# Bias law of a symmetric triangular crested barrier

I want the tunnelling exponent of a dielectric whose barrier climbs linearly from zero at each electrode to a crest $\varphi$ at its centre. For an electron at the emitter Fermi level I find

$$
S(V)=S(0)\,\frac{\sqrt{1-u}}{1+u},\qquad u=\frac{qV}{2\varphi},\qquad S(0)=\frac{4d\sqrt{2m\varphi}}{3\hbar},\qquad 0\le u<1 .
$$

Here $d$ is the dielectric thickness, $m$ the tunnelling mass and $V$ the applied voltage. The numerator comes from the lowered crest, and the denominator from the shortened tunnelling path.

## Premises and conventions

1. The emitter fills $x<0$, the dielectric $0<x<d$ and the collector $x>d$. The two electrodes are alike, so there is no built-in voltage.
2. The electron charge is $-q$ with $q>0$. I take $V\ge 0$ as the electrostatic potential of the collector minus that of the emitter.
3. Energies are measured from the emitter Fermi level. The tunnelling electron has energy $E=0$ in its motion along $x$, except where I vary $E$ explicitly.
4. The permittivity is uniform, the dielectric holds no charge, and image forces are left out of the model.
5. The mass $m$ is uniform and the dispersion in the barrier is parabolic.
6. The electrode band edges lie below the energies considered, so the electron propagates in the emitter and, after tunnelling, in the collector.
7. I use the leading WKB exponential, with transmission proportional to $e^{-S}$ and $S\gg1$. With $U(x)$ the potential energy and $x_1,x_2$ the ends of the forbidden interval,

$$
S=\frac{2}{\hbar}\int_{x_1}^{x_2}\sqrt{2m\,[U(x)-E]}\;dx .
$$

The factor 2 belongs to the definition of $S$: the wave amplitude carries $e^{-S/2}$ and the transmission carries its square.

## Step 1: the potential under bias

At zero bias the barrier is

$$
U_0(x)=\begin{cases}2\varphi x/d, & 0\le x\le d/2,\\[2pt] 2\varphi(1-x/d), & d/2\le x\le d.\end{cases}
$$

Gauss's law without charge makes the displacement constant. With uniform permittivity the field is then constant too, and the electrostatic potential rises linearly from 0 to $V$. An electron gains the potential energy $-qVx/d$. Since $qV=2\varphi u$, this term equals $-2\varphi u x/d$, and the sum is

$$
U(x)=\begin{cases}\dfrac{2\varphi}{d}(1-u)\,x, & 0\le x\le d/2,\\[8pt] 2\varphi-\dfrac{2\varphi}{d}(1+u)\,x, & d/2\le x\le d.\end{cases}
$$

The bias keeps both flanks straight. It makes the emitter flank less steep by the factor $1-u$ and the collector flank steeper by the factor $1+u$.

## Step 2: crest and turning points

For $0\le u<1$ the emitter flank rises and the collector flank falls, so the maximum stays at $x=d/2$. Its height is

$$
h=U(d/2)=\varphi(1-u)=\varphi-\frac{qV}{2}.
$$

The centre of the dielectric sees half the applied voltage, which is why $2\varphi$ appears in the definition of $u$.

The first turning point is $x_1=0$. Setting the second branch to zero gives the other:

$$
x_2=\frac{d}{1+u}.
$$

This lies between $d/2$ and $d$ for $0\le u<1$, so it belongs to the branch from which I obtained it. Between $x_1$ and $x_2$ the potential is positive, and beyond $x_2$ it is negative. The forbidden region is therefore a triangle of height $h$ and base $d/(1+u)$.

At $u=1$ the emitter flank lies flat at the Fermi level and the collector flank starts downhill from there. For $u>1$ the potential is negative throughout the interior. The forbidden area has then disappeared, which sets the upper end of the stated bias range.

## Step 3: the integral over a linear flank

Take a flank of length $L$ that rises from zero to $h$. With $y$ the distance from its foot, the energy is $hy/L$, and

$$
\int_0^L\sqrt{\frac{hy}{L}}\;dy=\sqrt{\frac hL}\;\frac{2L^{3/2}}{3}=\frac23\,L\sqrt h .
$$

The result is linear in $L$ at fixed $h$. Two flanks that meet at one crest therefore contribute through the sum of their lengths, however that sum is divided.

Here the lengths are

$$
L_1=\frac d2,\qquad L_2=\frac{d}{1+u}-\frac d2=\frac d2\,\frac{1-u}{1+u},\qquad L_1+L_2=\frac{d}{1+u}.
$$

Hence

$$
\int_0^{x_2}\sqrt{U}\,dx=\frac23\,\frac{d}{1+u}\sqrt{\varphi(1-u)} .
$$

## Step 4: the bias law

Multiplication by $2\sqrt{2m}/\hbar$ gives

$$
S(V)=\frac{4d\sqrt{2m\varphi}}{3\hbar}\,\frac{\sqrt{1-u}}{1+u}.
$$

At $V=0$ the last fraction is 1, which identifies the prefactor as $S(0)$ and completes the derivation.

For the opposite polarity I exchange the names of emitter and collector and reflect $x$ to $d-x$. The zero-bias barrier is unchanged by this reflection, so the same law holds with $V$ replaced by its magnitude and energies measured from the new emitter Fermi level.

## Sensitivity to voltage

The logarithmic derivative separates the two effects of the bias:

$$
\frac{d\ln S}{du}=-\frac{1}{2(1-u)}-\frac{1}{1+u}=-\frac{3-u}{2(1-u^2)} .
$$

The first term is the lowering of the crest, the second the shortening of the path. Both are negative, so $S$ falls monotonically. At $u=0$ they are $-1/2$ and $-1$: two thirds of the initial relative decrease comes from the shorter path. To first order in the voltage,

$$
S(V)\simeq S(0)\left(1-\frac{3qV}{4\varphi}\right).
$$

I also want the voltage that reduces the exponent to a chosen fraction $r=S(V)/S(0)$, with $0<r\le1$. Squaring the bias law gives $r^2(1+u)^2=1-u$, or

$$
r^2u^2+(2r^2+1)u+r^2-1=0 .
$$

The discriminant is $(2r^2+1)^2-4r^2(r^2-1)=1+8r^2$. The root with $u\ge0$ is

$$
u(r)=\frac{\sqrt{1+8r^2}-1-2r^2}{2r^2}.
$$

For $r=1/2$ this becomes $u=2\sqrt3-3$. The exponent is halved at $qV=(4\sqrt3-6)\varphi$, whatever the thickness and the mass.

## Comparison with a rectangular barrier

To see what the crest contributes, I compare with a rectangular barrier of the same height $\varphi$ and mass $m$. Its zero-bias exponent is $2d_r\sqrt{2m\varphi}/\hbar$ for thickness $d_r$. Choosing $d_r=2d/3$ makes this equal to $S(0)$, so both barriers start from the same exponent.

Under the same voltage the rectangular barrier becomes $\varphi(1-2us)$, where $s=x/d_r$. Its exponent relative to zero bias is

$$
R(u)=\begin{cases}\displaystyle\int_0^1\sqrt{1-2us}\,ds=\frac{1-(1-2u)^{3/2}}{3u}, & 0<u\le \tfrac12,\\[10pt] \displaystyle\int_0^{1/(2u)}\sqrt{1-2us}\,ds=\frac{1}{3u}, & u\ge\tfrac12 .\end{cases}
$$

Let $C(u)=\sqrt{1-u}/(1+u)$ be the corresponding ratio for the triangular barrier. I show that $C<R$ for $0<u<1$ in two parts.

- **For $0<u\le1/2$.** A number between 0 and 1 does not exceed its square root, so $R\ge\int_0^1(1-2us)\,ds=1-u$. On the other side, $C<1-u$ is equivalent to $(1-u)(1+u)^2>1$, that is, to $u(1-u-u^2)>0$. This holds because $u+u^2\le3/4$ here.
- **For $1/2\le u<1$.** The inequality $C<R$ is equivalent to $3u\sqrt{1-u}<1+u$. The left side has its maximum at $u=2/3$, where it equals $2/\sqrt3$. This is below $3/2$, while the right side is at least $3/2$.

So, from an equal zero-bias exponent, the triangular barrier has the smaller exponent at each voltage in this range. For halving, the rectangular barrier needs $1/(3u)=1/2$, hence $qV=4\varphi/3$, compared with $(4\sqrt3-6)\varphi$ for the triangle.

The plot below shows $C(u)$ and $R(u)$ for barriers of equal crest height, mass and zero-bias exponent. The triangle's curve lies lower throughout and crosses the half-exponent line at $u=$ 0.464, whereas the rectangle's crosses it at $u=2/3$. Towards $u=1$ the triangle's exponent drops steeply to zero, while the rectangle still keeps a third of its initial value.

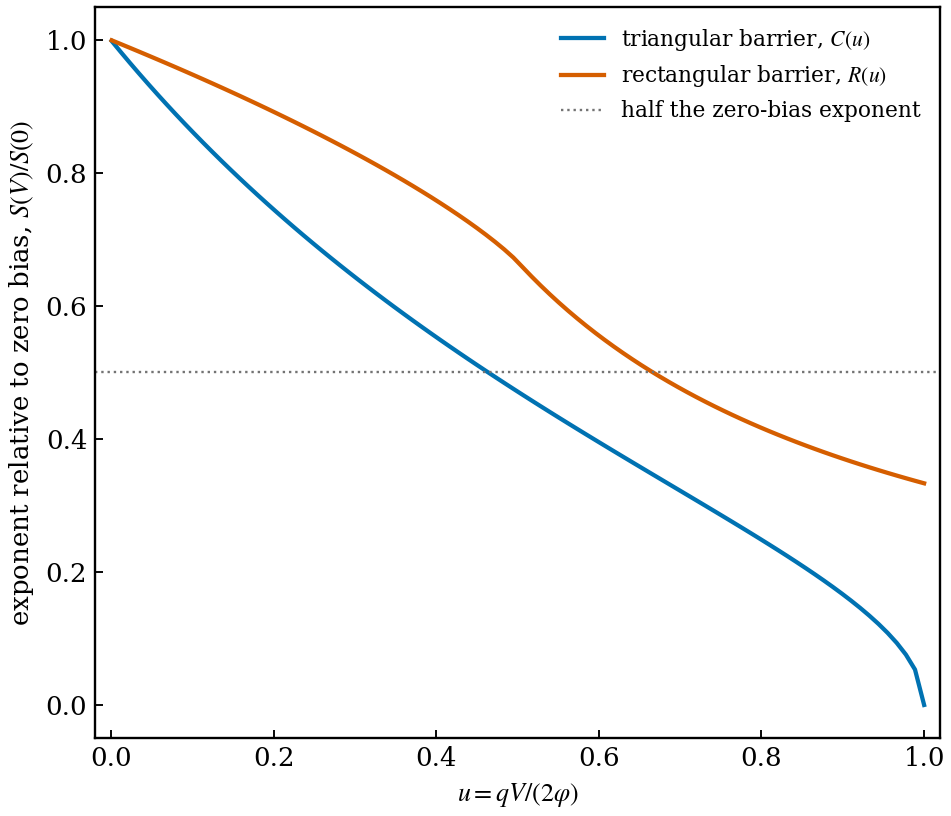

## When the Fermi level controls the exponential

The derivation used $E=0$. I now check whether thermally occupied levels above it could have a larger exponential weight.

For $0\le E<h$, the part of the barrier above $E$ is a triangle similar to the original forbidden region. Its height is $h-E$, and its base is reduced by the factor $(h-E)/h$. Since the integral scales as base times the square root of height,

$$
S(E,V)=S(V)\left(1-\frac Eh\right)^{3/2}.
$$

At temperature $T$, the Fermi occupation at $E>0$ is below $e^{-E/k_BT}$. The weight is therefore bounded by $e^{-G(E)}$, with

$$
G(E)=\frac{E}{k_BT}+S(E,V),\qquad
\frac{dG}{dE}=\frac1{k_BT}-\frac{3S(V)}{2h}\sqrt{1-\frac Eh}.
$$

The derivative is smallest at $E=0$. If it is positive there, $G$ rises throughout $0\le E<h$. This gives the condition

$$
\eta=\frac{3S(V)\,k_BT}{2\varphi(1-u)}<1 .
$$

When it holds, the bound on the exponential weight falls as the level is raised from the Fermi level towards the crest. Because $S(V)/(1-u)$ grows as $1/\sqrt{1-u}$ near $u=1$, the condition fails close enough to that end at any fixed nonzero temperature.

## From a three-layer stack to the triangle

A stack of Si3N4, Al2O3 and Si3N4 is represented here by a staircase: height $\varphi_1$ in each outer layer of thickness $t_1$, and $\varphi_2$ in the central layer of thickness $t_2$. Thus $d=2t_1+t_2$. I keep the premises of uniform permittivity and mass.

I choose the crest $\varphi$ of the triangle by least squares at zero bias. By symmetry half the stack suffices. With $z=2x/d$ and $a=2t_1/d$, the staircase $W(z)$ is $\varphi_1$ for $z<a$ and $\varphi_2$ for $a<z<1$, while the triangle is $\varphi z$. Minimising the squared difference requires

$$
\frac{d}{d\varphi}\int_0^1(\varphi z-W)^2dz
=2\left(\frac{\varphi}{3}-\int_0^1 zW\,dz\right)=0 .
$$

The second derivative is $2/3$, so the stationary point is a minimum. Evaluating the remaining integral gives

$$
\varphi=\frac32\left[a^2\varphi_1+(1-a^2)\varphi_2\right].
$$

This fit matches potential energies. It does not impose equality of the tunnelling exponents, so I calculate the staircase exponent separately:

$$
S_{\rm st}(V)=\frac{2\sqrt{2m}}{\hbar}\int_0^d
\sqrt{\max\!\left[W_{\rm st}(x)-qVx/d,\;0\right]}\;dx ,
$$

where $W_{\rm st}(x)$ is the full zero-bias staircase.

## Numerical illustration: a model nitride/alumina/nitride stack

All barrier heights, layer thicknesses and the mass below are assumed parameters of a model stack, so the results belong to that model. I assume $\varphi_1=$ 2 eV, $\varphi_2=$ 3 eV, $t_1=$ 2 nm, $t_2=$ 2 nm and $m=$ 0.4 $m_e$, where $m_e$ is the free-electron mass. The temperature is 300 K.

The total thickness is 6 nm. The least-squares formula gives a crest $\varphi=$ 3.83 eV, which lies above the central step of the staircase. The zero-bias exponent of the triangle is then $S(0)=$ 50.8.

I evaluate a low bias of 1 V and a high bias of 4 V. At the high bias the crest has come down to 1.83 eV and the forbidden path has shortened to 3.94 nm.

| Bias (V) | $u$ | Triangle $S$ | Triangle $S/S(0)$ | Staircase $S_{\rm st}$ | Staircase $S_{\rm st}/S_{\rm st}(0)$ |
|---|---|---|---|---|---|
| 0 | 0 | 50.8 | 1 | 59.1 | 1 |
| 1 | 0.130 | 41.9 | 0.825 | 52.0 | 0.880 |
| 4 | 0.522 | 23.1 | 0.454 | 27.5 | 0.465 |

The thermal parameter $\eta$ is 0.487 at the low bias and 0.488 at the high bias. Both values satisfy $\eta<1$, so the Fermi-level condition holds at these two operating points.

Between the two biases, the exponential factor $e^{-S}$ of the triangle grows by a factor of 1.46 × 10⁸. For the staircase the corresponding factor is 4.46 × 10¹⁰. The triangle has the smaller exponent at all three tabulated biases, and it also gives the smaller increase between the two nonzero biases. For this model stack the linear approximation thus overestimates the exponential factor at each tabulated bias and underestimates its gain from low to high bias.

The inverse formula places the halving of the triangle's exponent at 3.56 V. A rectangular barrier with the same crest height and the same zero-bias exponent reaches half its exponent at 5.11 V.